\section*{Band-gap anomalies of a ferroelectric and the field shift of the absorption edge}

\subsection*{Question}

A uniaxial ferroelectric semiconductor has the band gap $E_g$ and the polarisation $P$ along its polar axis. Its free energy density is a sixth-order polynomial in $P$.

\begin{enumerate}
\item[(a)] Show that the leading dependence of the gap on polarisation is $\beta P^2$.
\item[(b)] Find the change of $dE_g/dT$ at a second-order transition.
\item[(c)] Find the jump of $E_g$ at a first-order transition.
\item[(d)] Find the linear shift of the gap in a bias field, and relate it to the temperature dependence of the gap.
\item[(e)] Determine what the field does to the gap in the paraelectric phase and to the kink of part (b).
\item[(f)] Evaluate the shift for a model SbSI crystal under bias.
\end{enumerate}

\subsection*{Premises and conventions}

The crystal is homogeneous, has a single domain, and is held at constant stress. The macroscopic field $E$ inside it is parallel to the polar axis. SI units are used, and $P$ is the whole polarisation along the axis. The free energy density at zero field, measured from its value at $P=0$, is
\begin{equation}
F(P)=\tfrac12 aP^2+\tfrac14 bP^4+\tfrac16 cP^6,\qquad a=\frac{T-T_0}{\varepsilon_0 C},
\label{eq:F}
\end{equation}
where $C>0$ is the Curie constant in kelvin, and $b$ and $c$ do not depend on temperature. A second-order transition corresponds to $b>0$, $c\ge 0$, and a first-order one to $b<0$, $c>0$. Excited carriers are taken to be so few that they add nothing to $F$.

At given $T$ and $E$ the equilibrium state minimises
\begin{equation}
G(P)=F(P)-EP .
\label{eq:G}
\end{equation}
The field acts on the gap through $P$ alone. Every discontinuity is written as the value on the ferroelectric (low-temperature) side minus the value on the paraelectric side:
\begin{equation}
\Delta X=X(\text{ferroelectric side})-X(\text{paraelectric side}).
\label{eq:Delta}
\end{equation}

\subsection*{Solution (a): the polarisation potential}

The paraelectric phase has a symmetry operation that reverses $P$. Applied to a crystal with polarisation $P$, it produces a crystal with polarisation $-P$ and the same electron energies. The gap is therefore an even function of $P$. If it is also smooth at $P=0$, its Taylor series has no linear term. Kept to second order, it reads
\begin{equation}
E_g(T,P)=E_{g0}(T)+\beta P^2,\qquad \beta=\frac12\left.\frac{\partial^2E_g}{\partial P^2}\right|_{P=0}.
\label{eq:gap}
\end{equation}
The coefficient $\beta$ is the polarisation potential of the gap. It may have either sign and is taken as independent of temperature. The function $E_{g0}(T)$ contains the remaining temperature dependence and is taken as smooth through the transition. Any anomaly of $E_g$ then comes from $P^2$, so the task is to find $u=P^2$ as a function of $T$ and $E$.

\subsection*{Solution (b): kink at a second-order transition}

Let $E=0$, $b>0$ and $c\ge0$. The stationary points of $F$ satisfy
\begin{equation}
F'(P)=P\,(a+bP^2+cP^4)=0 .
\label{eq:stat}
\end{equation}
For $a\ge0$ the bracket is positive at every $P\neq0$. Hence $F$ rises on both sides of $P=0$, and the equilibrium polarisation is zero.

For $a<0$ the second derivative at the origin is $F''(0)=a<0$, so $P=0$ is a maximum. The polarised states obey
\begin{equation}
a+bu+cu^2=0 .
\label{eq:u}
\end{equation}
The left side increases with $u$ from the negative value $a$ without bound, so there is one positive root. At this root, eliminating $a$ gives
\begin{equation}
F''=a+3bu+5cu^2=2u\,(b+2cu)>0 ,
\label{eq:Fpp}
\end{equation}
which confirms a minimum. Differentiating \eqref{eq:u} with respect to $a$ gives
\begin{equation}
1+(b+2cu)\frac{du}{da}=0\quad\Longrightarrow\quad \frac{du}{da}=-\frac{1}{b+2cu}.
\label{eq:duda}
\end{equation}
As $a\to0^-$ the root $u$ tends to zero, so $du/da\to-1/b$. Since $da/dT=1/(\varepsilon_0C)$,
\begin{equation}
\left.\frac{du}{dT}\right|_{T_0^-}=-\frac{1}{\varepsilon_0Cb},\qquad
\left.\frac{du}{dT}\right|_{T_0^+}=0 .
\end{equation}
The gap is continuous at $T_0$. The slope of $E_{g0}$ is the same on both sides and cancels in the difference, which leaves
\begin{equation}
\boxed{\;\Delta\!\left(\frac{dE_g}{dT}\right)=-\frac{\beta}{\varepsilon_0Cb}\;}
\label{eq:kink}
\end{equation}
The coefficient $c$ has dropped out. For $\beta>0$ the slope is algebraically smaller on the ferroelectric side. If the difference is taken in the order of heating, paraelectric minus ferroelectric, the sign is reversed.

\subsection*{Solution (c): jump at a first-order transition}

Let $E=0$, $b=-|b|<0$ and $c>0$. Completing the square in $u$ gives
\begin{equation}
F=\frac u2\left[a-\frac{3b^2}{16c}+\frac c3\left(u-\frac{3|b|}{4c}\right)^2\right].
\label{eq:square}
\end{equation}
Expanding the square returns $cu^2/3-|b|u/2+3b^2/(16c)$, whose last term cancels the constant subtracted in the bracket. The result is \eqref{eq:F}.

Equation \eqref{eq:square} identifies the stable phase:
\begin{itemize}
\item If $a>3b^2/(16c)$, then $F>0$ for every $u>0$, and the state $P=0$ is stable.
\item If $a<3b^2/(16c)$, then $F<0$ at $u=3|b|/(4c)$, and the stable state is polarised.
\item If $a=3b^2/(16c)$, then $F=0$ at both $u=0$ and $u=3|b|/(4c)$, and the two phases coexist.
\end{itemize}
The transition temperature is therefore
\begin{equation}
T_{\rm tr}=T_0+\frac{3\varepsilon_0C\,b^2}{16c}.
\label{eq:Ttr}
\end{equation}

It remains to show that the polarised state reaches $u=3|b|/(4c)$ continuously from below $T_{\rm tr}$. The roots of \eqref{eq:u} are $u_\pm=(|b|\pm s)/(2c)$, with
\begin{equation}
s=\sqrt{b^2-4ac}.
\label{eq:s}
\end{equation}
By \eqref{eq:Fpp}, $F''=2u_\pm(-|b|+2cu_\pm)=\pm2u_\pm s$. The upper root is thus a minimum, whereas the lower one, when positive, is a maximum. The spontaneous polarisation $P_s$ follows from
\begin{equation}
P_s^2=\frac{|b|+s}{2c}.
\label{eq:Ps}
\end{equation}
At $T_{\rm tr}$ one has $s=\sqrt{b^2-3b^2/4}=|b|/2$, so $P_s^2=3|b|/(4c)$, as required. On the paraelectric side $P^2=0$, and $E_{g0}$ is continuous. Hence
\begin{equation}
\boxed{\;\Delta E_g=\frac{3\beta|b|}{4c}\;}
\label{eq:jump}
\end{equation}

The slope changes as well. For the upper root $b+2cu=s$, so \eqref{eq:duda} gives $du/da=-1/s=-2/|b|$ at the transition. Therefore
\begin{equation}
\Delta\!\left(\frac{dE_g}{dT}\right)=\beta\frac{du}{da}\frac{da}{dT}=-\frac{2\beta}{\varepsilon_0C|b|}
\qquad(\text{first order}).
\end{equation}

\subsection*{Solution (d): linear shift in a bias field}

Let the crystal be ferroelectric, with $P_s>0$, and apply a small field. Setting $G'(P)=0$ gives the equation of state
\begin{equation}
E=aP+bP^3+cP^5 .
\label{eq:state}
\end{equation}
Differentiating at constant temperature and defining the differential susceptibility $\chi$ gives
\begin{equation}
\varepsilon_0\chi\equiv\left(\frac{\partial P}{\partial E}\right)_T=\frac{1}{a+3bP^2+5cP^4}.
\label{eq:chi}
\end{equation}
The denominator is $F''$. It is positive at $P_s$, so the derivative exists. Since $E_{g0}$ does not depend on the field, the chain rule applied to \eqref{eq:gap} yields
\begin{equation}
\boxed{\;\left.\left(\frac{\partial E_g}{\partial E}\right)_T\right|_{E=0}=2\beta P_s\,\varepsilon_0\chi\;}
\label{eq:shift}
\end{equation}
with $\chi$ taken at $P=P_s$.

For $\beta>0$, a field along $P_s$ widens the gap. For a domain with polarisation $-P_s$, the denominator of \eqref{eq:chi} is unchanged, and the shift is equal and opposite. In a crystal made of equal volumes of both domains the linear shift therefore averages to zero, which is why the single-domain premise is needed.

\paragraph{Closed form.} In the ferroelectric phase $b+2cP_s^2=s$ for either sign of $b$, so \eqref{eq:Fpp} gives $\varepsilon_0\chi=1/(2P_s^2s)$. Inserting this in \eqref{eq:shift} gives
\begin{equation}
\left.\left(\frac{\partial E_g}{\partial E}\right)_T\right|_{E=0}=\frac{\beta}{P_s\sqrt{b^2-4ac}} .
\label{eq:closed}
\end{equation}

\paragraph{Relation to the temperature slope.} Equation \eqref{eq:duda} also gives $d(\beta P_s^2)/dT=-\beta/(\varepsilon_0Cs)$. Eliminating $\beta/s$ leads to
\begin{equation}
\left.\left(\frac{\partial E_g}{\partial E}\right)_T\right|_{E=0}=-\frac{\varepsilon_0C}{P_s}\,\frac{d}{dT}\bigl(E_g-E_{g0}\bigr)_{E=0}.
\label{eq:relation}
\end{equation}
The field shift and the anomalous temperature slope thus determine each other once $C$ and $P_s$ are known.

\paragraph{Limits at the transition.} For $b>0$, $P_s\to0$ and $s\to b$ as $T\to T_0^-$, so the magnitude of \eqref{eq:closed} grows without bound. For $b<0$ it stays finite. With $s=|b|/2$ and $P_s=\sqrt{3|b|/(4c)}$,
\begin{equation}
\left.\left(\frac{\partial E_g}{\partial E}\right)_T\right|_{E=0,\;T\to T_{\rm tr}^-}=\frac{4\beta\sqrt c}{\sqrt3\,|b|^{3/2}} .
\label{eq:firstlimit}
\end{equation}

\subsection*{Solution (e): paraelectric phase and rounding of the kink}

In the paraelectric phase $P_s=0$ and the linear shift \eqref{eq:shift} vanishes. For $a>0$ the solution of \eqref{eq:state} that starts from $P=0$ is $P=E/a+O(E^3)$, so
\begin{equation}
E_g-E_{g0}=\beta\left(\frac{\varepsilon_0C}{T-T_0}\right)^2E^2+O(E^4).
\end{equation}

Now take $b>0$, $c\ge0$ and a fixed field $E>0$. Because $G(-P)>G(P)$ for $P>0$, the equilibrium polarisation is not negative. It is not zero either, since $G'(0)=-E<0$. Dividing \eqref{eq:state} by $P$ gives
\begin{equation}
a+bP^2+cP^4=\frac EP .
\end{equation}
For $P>0$ the left side increases without bound, while the right side falls from infinity to zero. There is thus one solution at each temperature. There
\begin{equation}
F''=\frac EP+2bP^2+4cP^4>0 ,
\end{equation}
and the implicit function theorem makes $P$ a smooth function of $T$. The bias field therefore removes the kink.

At $T=T_0$, where $a=0$, the equation of state is $E=bP^3(1+cP^2/b)$. Hence, to leading order for small $E$,
\begin{equation}
E_g-E_{g0}\simeq\beta\left(\frac Eb\right)^{2/3}.
\label{eq:crit}
\end{equation}
Differentiating \eqref{eq:state} at fixed $E$ gives $dP/da=-P/F''$, so $du/da=-2u/F''$. At $a=0$ this tends to $-2/(3b)$ as $E\to0$. The slope of $\beta P^2$ at $T_0$ is then two thirds of its zero-field value just below $T_0$.

\subsection*{Solution (f): edge of a model SbSI crystal under bias}

The crystal is represented by a single-domain model with a first-order transition. The assumed parameters are:
\begin{itemize}
\item $T_0=$ 290 K and $C=$ 200000 K;
\item $b=-|b|$ with $|b|=$ 2 × 10⁸ V\,m$^5$\,C$^{-3}$;
\item $c=$ 1.5 × 10¹⁰ V\,m$^9$\,C$^{-5}$;
\item $\beta=$ 2 eV\,m$^4$\,C$^{-2}$.
\end{itemize}
The temperature is 285 K, and the bias field is 200 V/cm along $P_s$. The results below belong to this model.

\paragraph{Transition.} Equation \eqref{eq:Ttr} gives $T_{\rm tr}=$ 290.9 K, so the crystal is in its ferroelectric phase. Equation \eqref{eq:jump} gives a gap jump of 20.0 meV at zero field.

\paragraph{State at the working temperature.} From \eqref{eq:F}, $|a|=$ 2.82 MV\,m\,C$^{-1}$ with $a<0$. Then \eqref{eq:s} gives $s=$ 458 MV\,m$^5$\,C$^{-3}$, and \eqref{eq:Ps} gives $P_s=$ 0.148 C/m$^2$. Equation \eqref{eq:chi} yields $\chi=$ 5630.

\paragraph{Field shift.} Equation \eqref{eq:shift} gives a coefficient of 2.95 meV per kV/cm. The linear shift at the stated bias is
\begin{equation}
\delta E_g=2\beta P_s\varepsilon_0\chi E ,
\end{equation}
which equals 0.590 meV. It is positive, so the model edge moves to higher photon energy.

\paragraph{Check against the full equation of state.} Solving \eqref{eq:state} numerically for $P$ at the same bias and inserting the result in $\beta(P^2-P_s^2)$ gives 0.581 meV. The linear formula exceeds this value by 1.6 per cent.

The plot below shows the gap shift of the model crystal at 285 K against the bias field along $P_s$, from the linear formula and from the full equation of state, with all other parameters as above. The curves nearly coincide at the stated bias. At higher fields the full result bends below the straight line, so the linear formula increasingly overestimates the shift.

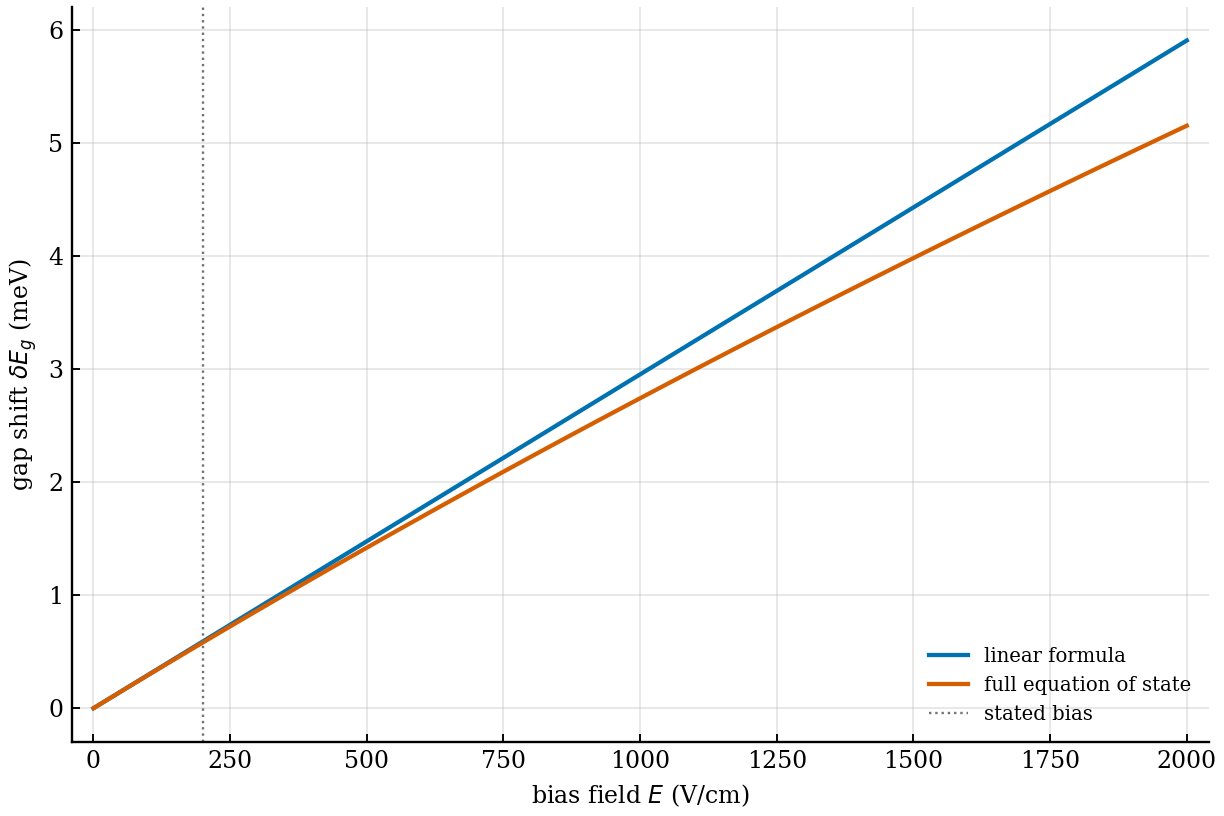

